# A point charge and a conducting sphere: a convergent induction series

A point charge polarises a neutral body, and the induced multipole moments act back on the charge. The resulting change of energy is the **induction energy**. We shall write it as a series in inverse powers of the distance, find every coefficient for a conducting sphere, and sum the series. At each prompt marked **Predict**, write down an answer before reading on. The lines that follow the prompt supply it.

## 1. Premises and conventions

- **P1.** A point charge $q$ is held at rest at $\mathbf R=R\,\hat{\mathbf z}$. The surrounding space is vacuum, the laws of electrostatics hold, and the potential vanishes at infinity.
- **P2.** The polarisable body is centred at the origin, and all its charge lies in the region $r\le a$, with $R>a$. The gap is $d=R-a$.
- **P3.** The body is isolated and neutral: its total charge is fixed at zero.
- **P4.** The body is an ideal conducting sphere of radius $a$. In equilibrium its charge lies on the surface $r=a$, and the potential has one value throughout the sphere.

Section 3 combines P1–P3 with a quantum description of a spherical body in order to define the polarisabilities. From Section 4 onward, P4 takes the place of that description.

We use SI units and abbreviate

$$\kappa=\frac{1}{4\pi\varepsilon_0}.$$

Setting $\kappa=1$ gives the formulas in Gaussian or atomic units. The energy is zero at infinite separation, so the self-energy of the point charge, which does not depend on $R$, is not counted. A negative radial force is an attraction.

The angle $\theta$ is measured from the $z$ axis. The Legendre polynomials $P_l$ are normalised by $P_l(1)=1$. They obey $|P_l(u)|\le1$ for $-1\le u\le1$, and they are orthogonal:

$$\int_{-1}^{1}P_l(u)P_{l'}(u)\,du=\frac{2}{2l+1}\,\delta_{ll'}.\tag{1}$$

For charges $e_i$ at positions $(r_i,\theta_i)$, the axial multipole moment of rank $l$ is

$$Q_l=\sum_i e_i\,r_i^{\,l}P_l(\cos\theta_i).\tag{2}$$

For a continuous distribution an integral replaces the sum. Thus $Q_0$ is the total charge and $Q_1$ is the $z$ component of the dipole moment.

## 2. The potential that the body feels

The generating function of the Legendre polynomials is

$$\frac{1}{\sqrt{1-2tu+t^2}}=\sum_{l=0}^{\infty}t^lP_l(u),\qquad |t|<1.\tag{3}$$

> **Predict.** Expand the potential of the point charge about the centre of the body. Which power of $R$ multiplies the term of rank $l$, and where does the expansion converge?

The distance from a point $\mathbf r$ to the charge is $R\sqrt{1-2tu+t^2}$, with $t=r/R$ and $u=\cos\theta$. Equation (3) therefore gives, for $r<R$,

$$\phi_q(r,\theta)=\frac{\kappa q}{|\mathbf r-\mathbf R|}=\sum_{l=0}^{\infty}V_l\,r^lP_l(\cos\theta),\qquad V_l=\frac{\kappa q}{R^{l+1}}.\tag{4}$$

Within the body, the magnitude of term $l$ is at most $(\kappa|q|/R)(a/R)^l$. By P2 these bounds form a convergent geometric series. The Weierstrass test then shows that (4) converges uniformly over the whole body.

Multiply (4) by each charge $e_i$, evaluate it at the position of that charge, and add. With definition (2), the coupling of the body to the point charge becomes

$$H'=\sum_i e_i\,\phi_q(\mathbf r_i)=\sum_{l=0}^{\infty}V_l\,Q_l.\tag{5}$$

Each coefficient $V_l$ couples to the moment of the same rank. The term $l=0$ vanishes by P3.

## 3. Second-order energy and the polarisabilities

Let the body consist of finitely many charges and have a rotationally invariant Hamiltonian. Its eigenstates $|n\rangle$ have energies $W_n$ and are chosen with definite angular momentum. Suppose that the ground state $|0\rangle$ is nondegenerate, has zero angular momentum, and is separated from the excited states by a finite energy. We treat (5) by Rayleigh–Schrödinger perturbation theory, with the $Q_l$ as operators.

> **Predict.** Is there a first-order energy? At second order, can the dipole operator and the quadrupole operator combine in a cross term?

The operator $Q_l$ is a component of a spherical tensor of rank $l$. Acting on a state of zero angular momentum, it produces a state of angular momentum $l$. For $l\ge1$ that state is orthogonal to the ground state, so $\langle0|Q_l|0\rangle=0$ and the first-order energy vanishes.

The second-order energy is

$$W^{(2)}=-\sum_{n\ne0}\frac{|\langle n|H'|0\rangle|^2}{W_n-W_0}.$$

Inserting (5) produces products $\langle0|Q_{l'}|n\rangle\langle n|Q_l|0\rangle$. A nonzero product requires $|n\rangle$ to have angular momentum $l$ and also $l'$. All cross terms with $l\ne l'$ therefore vanish, and each rank contributes separately. Define the polarisability of rank $l$ by

$$\alpha_l=2\kappa\sum_{n\ne0}\frac{|\langle n|Q_l|0\rangle|^2}{W_n-W_0}.\tag{6}$$

With this definition, and with $V_l$ from (4),

$$W^{(2)}=-\frac{1}{2\kappa}\sum_{l=1}^{\infty}\alpha_lV_l^2=-\frac{\kappa q^2}{2}\sum_{l=1}^{\infty}\frac{\alpha_l}{R^{2l+2}}.\tag{7}$$

This is the induction series. Every $\alpha_l$ in (6) is non-negative, so no term raises the energy.

To carry $\alpha_l$ over to a conductor, we express it as a response. The first-order correction to the ground state is

$$|0^{(1)}\rangle=-\sum_{n\ne0}|n\rangle\,\frac{\langle n|H'|0\rangle}{W_n-W_0}.$$

To first order, the induced moment is $\langle0|Q_l|0^{(1)}\rangle$ plus its complex conjugate. The same selection rule removes the other ranks, and comparison with (6) gives

$$Q_l^{\mathrm{ind}}=-\frac{\alpha_l}{\kappa}\,V_l.\tag{8}$$

Equation (8) contains no reference to excited states, and we adopt it as the definition of $\alpha_l$ for the conductor. In this convention $\alpha_l$ has the dimension of length to the power $2l+1$. For $l=1$ the applied field along $z$ is $-V_1$, so the SI dipole polarisability is $4\pi\varepsilon_0\alpha_1$.

## 4. The polarisabilities of the conducting sphere

> **Predict.** The sphere of P4 is specified by a single length. What does dimensional analysis say about $\alpha_l$, and which condition fixes the remaining numerical factor?

Dimensional analysis requires $\alpha_l=c_l\,a^{2l+1}$, with pure numbers $c_l$. The condition that the surface be an equipotential fixes them.

The induced charge is symmetric about the $z$ axis. Outside the sphere its potential is given by the multipole expansion

$$\phi_{\mathrm{ind}}(r,\theta)=\kappa\sum_{l=0}^{\infty}\frac{Q_l^{\mathrm{ind}}}{r^{l+1}}\,P_l(\cos\theta).\tag{9}$$

Add (4) and (9) at $r=a$, and call the constant potential of the sphere $\phi_s$:

$$\sum_{l=0}^{\infty}\left[V_l\,a^l+\frac{\kappa\,Q_l^{\mathrm{ind}}}{a^{l+1}}\right]P_l(\cos\theta)=\phi_s.\tag{10}$$

A constant is a multiple of $P_0$. By the orthogonality relation (1), the bracket with $l=0$ equals $\phi_s$ and every other bracket vanishes. Since $Q_0^{\mathrm{ind}}=0$ by P3, the first of these conditions gives $\phi_s=V_0=\kappa q/R$. The others give

$$Q_l^{\mathrm{ind}}=-\frac{a^{2l+1}}{\kappa}\,V_l=-q\,\frac{a^{2l+1}}{R^{l+1}},\qquad l\ge1.\tag{11}$$

Comparison with (8) shows that every $c_l$ equals 1:

$$\boxed{\alpha_l=a^{2l+1},\qquad l\ge1.}\tag{12}$$

We must still confirm that the series so constructed solves the problem. With (11), the magnitude of term $l$ in (9) is at most

$$\frac{\kappa|q|a}{Rr}\left(\frac{a^2}{Rr}\right)^l.$$

For $r\ge a$ the ratio in parentheses is at most $a/R<1$. The series therefore converges uniformly, and so do its derivatives, whose bounds gain no more than powers of $l$. Its sum satisfies Laplace's equation outside the sphere, vanishes at infinity, makes the surface an equipotential and carries zero total charge. By the uniqueness theorem for a conductor of given charge, it is the solution.

> **Predict.** For positive $q$, what is the sign of the induced charge at the point nearest to $q$?

The field inside the conductor is zero, so Gauss's law gives the surface density as $\sigma=-\varepsilon_0\,\partial(\phi_q+\phi_{\mathrm{ind}})/\partial r$, evaluated just outside $r=a$. For each $l\ge1$, the applied potential contributes $l\,V_la^{l-1}P_l$ to the derivative, and the induced potential contributes $(l+1)V_la^{l-1}P_l$. Hence

$$\sigma(\theta)=-\frac{q}{4\pi}\sum_{l=1}^{\infty}(2l+1)\,\frac{a^{l-1}}{R^{l+1}}\,P_l(\cos\theta).\tag{13}$$

At $\theta=0$ every $P_l$ equals 1, so the nearest point carries charge of the sign opposite to $q$. By (1), the integral of (13) over the sphere is zero. Multiplying (13) by $a^lP_l$ and integrating with the area element $2\pi a^2\,d(\cos\theta)$ returns the moments (11).

## 5. The energy of the conductor

We obtained (7) from perturbation theory. We now compute the energy of the conductor directly from electrostatics.

> **Predict.** The point charge sits in the potential $\phi_{\mathrm{ind}}$. Is the induction energy equal to $q\,\phi_{\mathrm{ind}}(\mathbf R)$? If not, what is missing?

The energy has two parts. The first is the Coulomb interaction between the point charge and the induced charge. It can be written either as $q$ in the potential of $\sigma$ or as $\sigma$ in the potential of $q$. Put $r=R$ and $\theta=0$ in (9), and use (11) and (12):

$$U_{\mathrm{int}}=\int\sigma\,\phi_q\,dA=q\,\phi_{\mathrm{ind}}(\mathbf R)=-\kappa q^2\sum_{l=1}^{\infty}\frac{\alpha_l}{R^{2l+2}}.\tag{14}$$

The second part is the energy needed to assemble the induced charge against its own field:

$$U_{\mathrm{self}}=\frac12\int\sigma\,\phi_{\mathrm{ind}}\,dA.$$

On the surface, $\phi_{\mathrm{ind}}=\phi_s-\phi_q$. The constant $\phi_s$ multiplies the total charge, which is zero, so

$$U_{\mathrm{self}}=\frac{\phi_s}{2}\int\sigma\,dA-\frac12\int\sigma\,\phi_q\,dA=-\frac12\,U_{\mathrm{int}}.\tag{15}$$

Polarising the sphere thus costs half of the energy gained by the interaction. The induction energy is the sum of the two parts:

$$E_{\mathrm{ind}}=U_{\mathrm{int}}+U_{\mathrm{self}}=-\frac{\kappa q^2}{2}\sum_{l=1}^{\infty}\frac{\alpha_l}{R^{2l+2}}.\tag{16}$$

This has the same form as (7). No expansion in $q$ was made in deriving it: under P1–P4 the moments (11) are proportional to $q$, and the energy is proportional to $q^2$. Reversing the sign of the charge leaves the energy unchanged.

## 6. Summing the series

> **Predict.** Insert $\alpha_l=a^{2l+1}$ into (16) and form the ratio of successive terms. For which distances does the series converge?

Introduce the pure number

$$x=\frac{a^2}{R^2}.$$

Then $\alpha_l/R^{2l+2}=x^{l+1}/a$, and successive terms have the ratio $x$, whatever the value of $l$. The sum of the terms up to rank $L$ is

$$E_{\le L}=-\frac{\kappa q^2}{2a}\left(x^2+x^3+\dots+x^{L+1}\right).$$

Multiplying the bracket by $1-x$ cancels its interior terms in pairs and leaves $x^2-x^{L+2}$. Therefore

$$E_{\le L}=-\frac{\kappa q^2}{2a}\,\frac{x^2\,(1-x^L)}{1-x}.\tag{17}$$

For every $R>a$ we have $x<1$, so $x^L\to0$ as $L\to\infty$. Since $x^2/(1-x)=a^4/[R^2(R^2-a^2)]$, the limit is

$$\boxed{E_{\mathrm{ind}}=-\frac{\kappa q^2}{2}\sum_{l=1}^{\infty}\frac{a^{2l+1}}{R^{2l+2}}=-\frac{\kappa q^2a^3}{2R^2\,(R^2-a^2)},\qquad R>a.}\tag{18}$$

The series converges at every distance allowed by P2, however small the gap. At $R=a$ each term equals $-\kappa q^2/2a$, and the series diverges.

> **Predict.** What fraction of the energy is lost by stopping at rank $L$? For a small gap, what happens to the number of terms needed when the gap is halved?

Dividing (17) by (18) gives the fraction that is lost:

$$\frac{E_{\mathrm{ind}}-E_{\le L}}{E_{\mathrm{ind}}}=x^L=\left(\frac aR\right)^{2L}.\tag{19}$$

All terms are negative, so the partial sums approach $E_{\mathrm{ind}}$ from above. To bring the lost fraction below a tolerance $\eta$, with $0<\eta<1$, take logarithms in (19):

$$L>\frac{\ln(1/\eta)}{2\ln(1+d/a)}.\tag{20}$$

As $d/a\to0$, the right side is asymptotic to $(a/2d)\ln(1/\eta)$. In that limit, halving the gap doubles the number of terms needed. The convergence is therefore not uniform on $R>a$: no fixed $L$ meets the tolerance at all gaps.

## 7. A check through the force

The induced potential can itself be summed. Insert (11) into (9) and define

$$q'=-\frac{a}{R}\,q,\qquad b=\frac{a^2}{R}.$$

Then

$$\phi_{\mathrm{ind}}=\frac{\kappa q'}{r}\sum_{l=1}^{\infty}\left(\frac br\right)^lP_l(\cos\theta).$$

> **Predict.** Compare this sum with (3). Which point charges would produce the same potential outside the sphere? Note where the sum starts.

Because $b<a\le r$, equation (3) applies with $t=b/r$. Add the missing term $l=0$ to complete the generating function, and subtract it again:

$$\phi_{\mathrm{ind}}=\frac{\kappa q'}{|\mathbf r-b\,\hat{\mathbf z}|}-\frac{\kappa q'}{r}.\tag{21}$$

Outside the sphere, the induced charge acts as two **image charges**: $q'$ on the axis at distance $b$ from the centre, and $-q'$ at the centre. Their sum is zero, as P3 requires.

Coulomb's law now gives the radial force on $q$ without any energy argument. Using $R-b=(R^2-a^2)/R$,

$$F=\kappa qq'\left[\frac{1}{(R-b)^2}-\frac{1}{R^2}\right]=-\kappa q^2a\left[\frac{R}{(R^2-a^2)^2}-\frac{1}{R^3}\right].\tag{22}$$

To compare this with the energy, split (18) into partial fractions:

$$E_{\mathrm{ind}}=-\frac{\kappa q^2a}{2}\left[\frac{1}{R^2-a^2}-\frac{1}{R^2}\right].\tag{23}$$

The derivative of the bracket with respect to $R$ is $-2R/(R^2-a^2)^2+2/R^3$. Hence $-dE_{\mathrm{ind}}/dR$ equals (22), which confirms both the sign and the factor $1/2$ in (16). Over a common denominator,

$$F=-\frac{\kappa q^2a^3\,(2R^2-a^2)}{R^3\,(R^2-a^2)^2}.\tag{24}$$

For $R>a$ the factors $2R^2-a^2$ and $R^2-a^2$ are positive, so the force is attractive at every separation.

## 8. The far limit and the contact limit

> **Predict.** Which power of the distance governs the energy far from the sphere? Near contact, does the leading term still depend on $a$?

**Far from the sphere.** The first term of the series is the energy of the induced dipole,

$$E_{\mathrm{dip}}=-\frac{\kappa q^2a^3}{2R^4},\qquad \frac{E_{\mathrm{dip}}}{E_{\mathrm{ind}}}=1-x.\tag{25}$$

The ratio follows from (19) with $L=1$. It tends to 1 as $R/a\to\infty$, so the energy falls off as $R^{-4}$.

**Near contact.** First consider a charge at distance $d$ from an infinite conducting plane held at zero potential. An image charge $-q$ at the mirror point makes the potential vanish on the plane, and so by uniqueness it supplies the induced field. The charge and its image are $2d$ apart, and the force is $-\kappa q^2/4d^2$. Integrating the force from $d$ to infinity gives the image law

$$E_{\mathrm{plane}}=-\int_d^{\infty}\frac{\kappa q^2}{4s^2}\,ds=-\frac{\kappa q^2}{4d}.\tag{26}$$

Now return to the sphere and put $\delta=d/a$. Then $R^2=a^2(1+\delta)^2$ and $R^2-a^2=2ad\,(1+\delta/2)$, so (18) becomes

$$E_{\mathrm{ind}}=-\frac{\kappa q^2}{4d}\,g(\delta),\qquad g(\delta)=\frac{1}{(1+\delta)^2\,(1+\delta/2)}.\tag{27}$$

The function $g$ decreases steadily from $g(0)=1$. The ratio $E_{\mathrm{ind}}/E_{\mathrm{plane}}$ therefore tends to 1 as $d/a\to0$, and the radius drops out of the leading term. Expanding $g=1-\tfrac52\delta+O(\delta^2)$ gives the next term:

$$E_{\mathrm{ind}}=-\frac{\kappa q^2}{4d}+\frac{5\kappa q^2}{8a}+O\!\left(\frac{\kappa q^2d}{a^2}\right).\tag{28}$$

Since $0<g<1$ and $0<1-x<1$ for every positive gap, the two limiting laws bracket the energy:

$$E_{\mathrm{plane}}<E_{\mathrm{ind}}<E_{\mathrm{dip}}<0.\tag{29}$$

> **Predict.** Each term of the series stays finite at contact. How can the sum grow as $1/d$?

By (25), the sum equals its first term multiplied by $1/(1-x)$. As the gap closes, the first term tends to $-\kappa q^2/2a$. The multiplier, which measures how many terms contribute, is $R^2/[d(2a+d)]$ and is asymptotic to $a/2d$. The product of these two limiting forms is $-\kappa q^2/4d$. The image law thus arises from a number of multipoles that grows without bound, and no truncation at fixed rank reproduces it.

## 9. The role of neutrality

In this section, replace P3 by the condition that the sphere is connected to a charge reservoir at zero potential. The reservoir and the connection are taken to produce no field of their own.

> **Predict.** Which term of the series changes? Does the change affect the far limit, the contact limit, or both?

In (10) we now have $\phi_s=0$. The conditions for $l\ge1$ are unchanged. The condition for $l=0$ gives $Q_0^{\mathrm{ind}}=-aV_0/\kappa=-qa/R$, which is (8) with $\alpha_0=a$.

Drawing charge from a reservoir at zero potential involves no work by the reservoir. Equation (15) still holds, now because $\phi_s$ vanishes. The energy of the grounded sphere is therefore the series (16) extended to $l=0$:

$$E_{\mathrm{gr}}=E_{\mathrm{ind}}-\frac{\kappa q^2a}{2R^2}=-\frac{\kappa q^2a}{2\,(R^2-a^2)}=-\frac{\kappa q^2}{4d}\,\frac{1}{1+\delta/2}.\tag{30}$$

The second form follows from (23). Far away, this energy falls off as $R^{-2}$ instead of $R^{-4}$. Near contact it tends to the same image law. Dividing (18) by (30) gives $E_{\mathrm{ind}}/E_{\mathrm{gr}}=x$, so the neutral sphere binds the charge less strongly than the grounded sphere at every distance.

## 10. Numerical illustration: a charged defect facing a probe apex

A charged defect faces an aluminium probe apex of radius $a$ = 10 nm. We model the apex as the isolated, neutral, ideal conducting sphere of P3 and P4. The defect is modelled as a point charge $q=Ze$, where $e$ is the elementary charge, with an assumed charge number $Z$ = 1 and an assumed gap $d$ = 2 nm. The surroundings, including the host of the defect, are assumed to have the permittivity of vacuum, as in P1. No material constant of aluminium enters these premises, and the following numbers are those of the model.

> **Predict.** Place the dipole term, the full sum and the image law in order of magnitude. Then use (20) to estimate how many multipoles bring the lost fraction below $\eta$ = 0.01.

The distance from the centre is $R$ = 12 nm, so $x$ = 0.6944 and $\delta$ = 0.200. The energy scale of the series is $\kappa q^2/2a$ = 72.00 meV. Equation (18) gives

$E_{\mathrm{ind}}$ = **-113.6 meV**,

and (24) gives the force $F$ = −80.9 meV/nm, directed towards the apex.

Adding the terms of the series one by one gives the following partial sums. The last column equals $1-x^L$, in agreement with (19).

| Highest rank $L$ | $E_{\le L}$ (meV) | $E_{\le L}/E_{\mathrm{ind}}$ |
|---|---|---|
| 1 | -34.7 | 0.306 |
| 2 | -58.8 | 0.518 |
| 4 | -87.2 | 0.767 |
| 8 | -107.5 | 0.946 |
| 16 | -113.3 | 0.997 |

The dipole term, in the first row, supplies less than a third of the energy. The right side of (20) is 12.6, so the smallest rank that meets the tolerance is $L$ = 13.

The image law (26) gives $E_{\mathrm{plane}}$ = -180.0 meV, and the sphere reaches the fraction $g$ = 0.631 of this value. The three energies stand in the order required by (29). Grounding the sphere would add the monopole term, -50.0 meV, and give $E_{\mathrm{gr}}$ = -163.6 meV.

> **Predict.** Call a limiting law adequate when its ratio, $E_{\mathrm{ind}}/E_{\mathrm{plane}}$ or $E_{\mathrm{dip}}/E_{\mathrm{ind}}$, is at least $f$ = 0.9. For this apex, do the ranges of the two laws meet?

By (27), the image law is adequate when $g(d/a)\ge f$. Because $g$ is decreasing, this holds for gaps up to the root of $g=f$, which lies at 0.430 nm. By (25), the dipole term is adequate when $1-x\ge f$, that is, when $d\ge a\,[(1-f)^{-1/2}-1]$. This holds for gaps from 21.6 nm upward. The two ranges do not meet. The assumed gap of 2 nm lies between them, where neither limiting law meets the criterion and the induction series converges to (18).

The full sum (18) is compared with the image law (26) and the dipole term (25) in the figure, which shows their magnitudes against the gap on logarithmic axes for $a$ = 10 nm and $Z$ = 1. The sum lies between the two laws at every gap, as (29) requires: it joins the dipole term far away and follows the $1/d$ growth of the image law near contact, where the dipole term levels off towards 72.0 meV. The vertical lines at 0.430 nm and 21.6 nm enclose the gaps for which neither law is adequate with $f$ = 0.9.

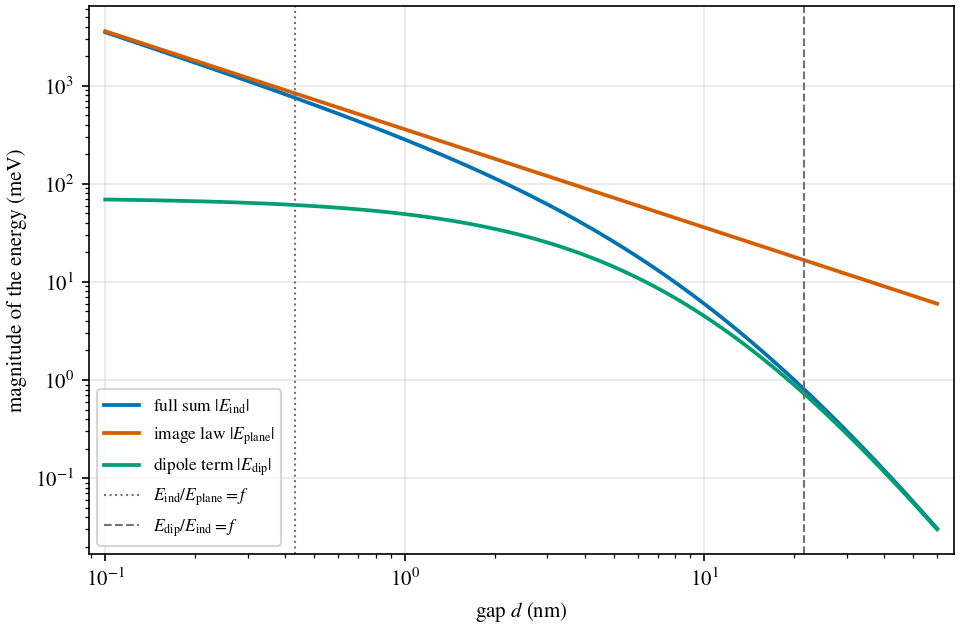

